\section*{Hybrid-shift passivation of tight-binding surfaces}

An atom carries the real orthonormal orbitals $(s,p_x,p_y,p_z)$, in this order, with axes along the cube edges of the diamond lattice. A bond of this atom points along $\mathbf u=(u_1,u_2,u_3)$ with each $u_i=\pm1$. The four bonds of an atom share the product $u_1u_2u_3=\tau$, where $\tau=+1$ on sublattice A and $\tau=-1$ on sublattice B. Spin-orbit coupling is omitted, so each level holds two electrons.

\subsection*{Problem 1: one dangling bond}

Find the matrix that raises the hybrid along $\mathbf u$ by an energy $d>0$ and leaves the other three hybrids of the atom unshifted.

\paragraph{Solution.}
Let $q=(1,u_1,u_2,u_3)^T$. Since $q^Tq=4$, the normalised $sp^3$ hybrid is $h=q/2$. Raising it by $d$ adds $d$ times the projector on $h$:
\begin{equation}
D_1=d\,hh^T=\frac d4\,qq^T .
\end{equation}
Two different bonds of the same atom have the same product of signs, so they differ in exactly two signs, and $\mathbf u\cdot\mathbf u'=-1$. Hence $q^Tq'=1+\mathbf u\cdot\mathbf u'=0$. It follows that $D_1h=d\,h$ and $D_1h'=0$ for the other three hybrids. The eigenvalues of $D_1$ are $d,0,0,0$.

\subsection*{Problem 2: two dangling bonds on a (001) surface}

The film normal is $z$. Let $\sigma=+1$ on the top surface and $\sigma=-1$ on the bottom surface. Find the passivation matrix of a surface atom that has lost both of its outward bonds.

\paragraph{Solution.}
The outward bonds have $u_3=\sigma$. The product rule then gives $u_1u_2=\tau\sigma$, so the two bonds are $(u_1,u_2,\sigma)$ and $(-u_1,-u_2,\sigma)$. Each hybrid is raised by its own projector, so the two matrices add. Terms containing just one of $u_1$ and $u_2$ cancel in the sum, and the others double:
\begin{equation}
D_2=\frac d2
\begin{pmatrix}
1&0&0&\sigma\\
0&1&\tau\sigma&0\\
0&\tau\sigma&1&0\\
\sigma&0&0&1
\end{pmatrix}.
\end{equation}
Its eigenvalues are $d,d,0,0$. The raised pair of hybrids spans the same space as
\begin{equation}
\frac{s+\sigma p_z}{\sqrt2},\qquad \frac{p_x+\tau\sigma\,p_y}{\sqrt2}.
\end{equation}
The off-diagonal signs depend on the surface and on the sublattice. A diagonal shift of all four orbitals would also raise the two hybrids that bind the atom to the film.

\subsection*{Problem 3: the error at finite shift}

A film Hamiltonian $H$ is real and symmetric. Write it in blocks: $A$ acts on the kept orbitals, $C$ on the dangling hybrids, and $B$ couples the two sets. Find how the levels depend on $d$ when $d$ is large.

\paragraph{Solution.}
Let $x$ be the kept part of an eigenvector and $y$ its hybrid part:
\begin{equation}
Ax+By=Ex,\qquad B^Tx+(C+d)y=Ey .
\end{equation}
Let $n$ be the number of kept orbitals, and let $\varepsilon_1\le\dots\le\varepsilon_n$ be the eigenvalues of $A$, which are the hybrid-free levels. The min-max theorem bounds the $k$-th level for $k\le n$:
\begin{equation}
E_k(0)\le E_k(d)\le\varepsilon_k .
\end{equation}
These levels stay bounded, while the remaining levels rise at least as fast as $d$ plus the lowest eigenvalue of $H$. For bounded $E$ and large $d$ the matrix $C+d-E$ is positive definite. Eliminating $y$ gives
\begin{equation}
\left[A-B(C+d-E)^{-1}B^T\right]x=Ex,\qquad (C+d-E)^{-1}=\frac1d+O(d^{-2}).
\end{equation}
By the inertia theorem for block matrices, the number of levels below $E$ equals the number of negative eigenvalues of the bracket minus $E$. The $k$-th level therefore tends to $\varepsilon_k$. For a simple $\varepsilon_k$ with normalised eigenvector $v_k$ of $A$, first-order perturbation theory gives
\begin{equation}
E_k(d)=\varepsilon_k-\frac{w_k}{d}+O(d^{-2}),\qquad w_k=\left|B^Tv_k\right|^2 .
\end{equation}
For a degenerate $\varepsilon_k$, the coefficients are the eigenvalues of $BB^T$ restricted to the degenerate subspace.

The limit is approached from below. If $B^Tv_k=0$, then $x=v_k$, $y=0$ solves both block equations at every $d$, and that level has no error at all.

\subsection*{Problem 4: a silicon film model}

An unreconstructed (001) film has eight atomic layers, with sublattice A at the bottom and B at the top. Set up its nearest-neighbour Hamiltonian at zero in-plane wave vector and separate the in-plane $p$ orbitals.

\paragraph{Solution.}
For a bond from one atom to a neighbour along $\mathbf u$, let the matrix elements be $V_{ss}$ for $s$--$s$, $u_iV_{sp}$ for $s$--$p_i$, $-u_iV_{sp}$ for $p_i$--$s$, $V_{xx}$ for $p_i$--$p_i$ and $u_iu_jV_{xy}$ for $p_i$--$p_j$ with $i\ne j$. The first orbital belongs to the starting atom. The $p$ energy is the zero of energy.

The model takes the assumed values $E_s=-6$ eV, $V_{ss}=-2.1$ eV, $V_{sp}=1.4$ eV and $V_{xy}=1.1$ eV. The last parameter follows from the bulk crystal at zero wave vector. There the sums of $u_i$ and of $u_iu_j$ over the four bonds vanish, which leaves the levels $E_s\pm4V_{ss}$ and the triplets $\pm4V_{xx}$. With the parameters used here the two triplets enclose the gap. Setting their separation equal to the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004), gives
\begin{equation}
V_{xx}=\frac{E_{\mathrm{dir}}}{8}=0.419\ \mathrm{eV}.
\end{equation}

In the film, each atom has two neighbours in the layer above. They differ by an in-plane lattice vector and so have equal amplitudes at zero in-plane wave vector. Adding the two upward bonds, for which $u_1u_2=\tau$, cancels every coupling between $(s,p_z)$ and $(p_x,p_y)$. The combinations $p_\pm=(p_x\pm p_y)/\sqrt2$ also separate from each other. Each forms a chain with alternating couplings
\begin{equation}
t_1=2(V_{xx}+V_{xy}),\qquad t_2=2(V_{xx}-V_{xy}).
\end{equation}
From bottom to top, the $p_+$ chain has the couplings $t_1,t_2,\dots,t_1$, and the $p_-$ chain has $t_2,t_1,\dots,t_2$.

Both surfaces have $\tau\sigma=-1$. By Problem 2, passivation raises the two end orbitals of the $p_-$ chain and does not act on the $p_+$ chain. In the hybrid-free limit, $p_-$ is a chain of six sites that begins and ends with $t_1$, while $p_+$ keeps all eight sites.

\subsection*{Problem 5: levels and error of the in-plane chains}

Find the levels of a chain of $M$ pairs, with coupling $t_1$ within a pair and $t_2$ between pairs, where $|t_1|>|t_2|$. Then find $w$ for the $p_-$ levels.

\paragraph{Solution.}
Let $a_j$ and $b_j$ be the amplitudes in pair $j$:
\begin{equation}
Ea_j=t_1b_j+t_2b_{j-1},\qquad Eb_j=t_1a_j+t_2a_{j+1},\qquad b_0=a_{M+1}=0 .
\end{equation}
The choice $b_j=\sin j\theta$ satisfies $b_0=0$. The first equation then gives $a_j$, the second gives the energy, and $a_{M+1}=0$ gives the allowed angles:
\begin{equation}
E^2=t_1^2+t_2^2+2t_1t_2\cos\theta,\qquad t_1\sin(M+1)\theta+t_2\sin M\theta=0 .
\end{equation}
At the $M+1$ angles $\theta=(k+\tfrac12)\pi/(M+1)$, with $k=0,\dots,M$, the first term of the angle condition is $\pm t_1$ with alternating sign and outweighs the second. There are thus $M$ roots in $(0,\pi)$. With both signs of $E$ they supply all $2M$ levels. Every level satisfies $|E|\ge|t_1|-|t_2|$, so the chain has no level inside this window.

For the $p_-$ chain, each raised end orbital couples through $t_2$ to one end of the remaining chain. The levels are simple and the chain is mirror symmetric, so $|a_j|=|b_{M+1-j}|$. The squared norm is $2\sum_j\sin^2j\theta$, and each end site has squared amplitude $\sin^2M\theta$. Therefore
\begin{equation}
w=\frac{t_2^2\,\sin^2M\theta}{\sum_{j=1}^{M}\sin^2j\theta}.
\end{equation}

\subsection*{Problem 6: the passivated film in numbers}

Diagonalise the full film matrix, with four orbitals on each of the eight atoms, and compare its two highest valence levels with Problem 5. The seven interlayer spacings contain 14 bonds per surface cell. Two electrons per bond fill the 14 lowest levels, and the raised hybrids stay empty.

\paragraph{Solution.}
Add $D_2$ with $(\tau,\sigma)=(+1,-1)$ to the bottom atom and with $(-1,+1)$ to the top atom. At $d=20$ eV, the nonzero entries of both matrices have magnitude 10 eV.

At $d=0$ the film matrix has four levels inside the bulk window $|E|<4V_{xx}$, one for each dangling hybrid. At $d=20$ eV this window is empty.

The parameters give $t_1=3.04$ eV and $t_2=-1.36$ eV. Since $t_1t_2<0$, the smallest $\theta$ gives the level nearest the gap:

\begin{center}
\begin{tabular}{lccc}
Chain & $M$ & $\theta$ & highest valence level (eV)\\
\hline
$p_+$ & 4 & 0.555 & −2.012\\
$p_-$ & 3 & 0.683 & −2.159
\end{tabular}
\end{center}

These are the two highest valence levels of the full hybrid-free film. The $p_+$ level has the same value at every $d$. The $p_-$ level has $w=0.682$ eV$^2$ and moves with the shift:

\begin{center}
\begin{tabular}{cccc}
$d$ (eV) & $p_-$ level (eV) & distance below limit (meV) & $w/d$ (meV)\\
\hline
20 & −2.190 & 30.7 & 34.1\\
100 & −2.166 & 6.68 & 6.82\\
500 & −2.161 & 1.36 & 1.36
\end{tabular}
\end{center}

A finite shift thus lowers the second valence level and leaves the first in place. It enlarges their splitting, which is 147 meV in the hybrid-free limit, by $w/d$ to first order.

The plot below shows the highest valence level of each in-plane chain against $d$, for the eight-layer film at zero in-plane wave vector with the parameters of Problem 4. The $p_-$ level rises towards its hybrid-free limit from below, while the $p_+$ level stays fixed. At small $d$ the first-order formula overestimates the lowering of the $p_-$ level, and at large $d$ the two curves merge.

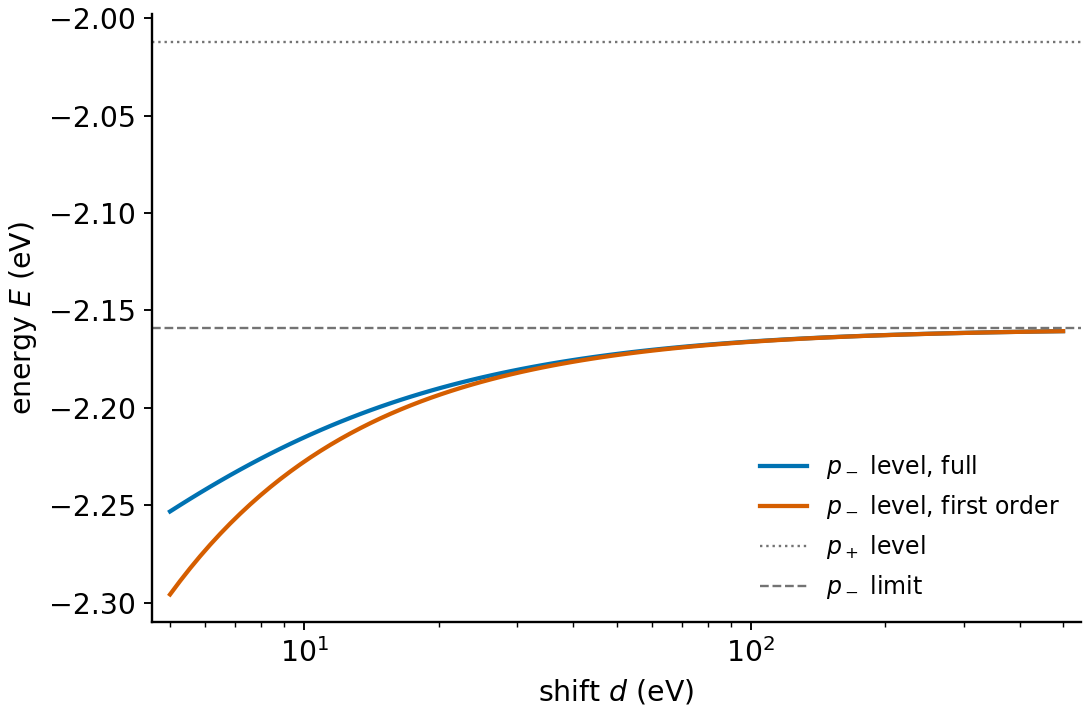

The hybrid-free gap of the model film at zero in-plane wave vector is 3.83 eV, larger than the bulk direct gap used for calibration. To keep the error of the $p_-$ level near a tolerance $\delta$, the first-order formula requires $d=w/\delta$. For $\delta=5$ meV this is 136 eV.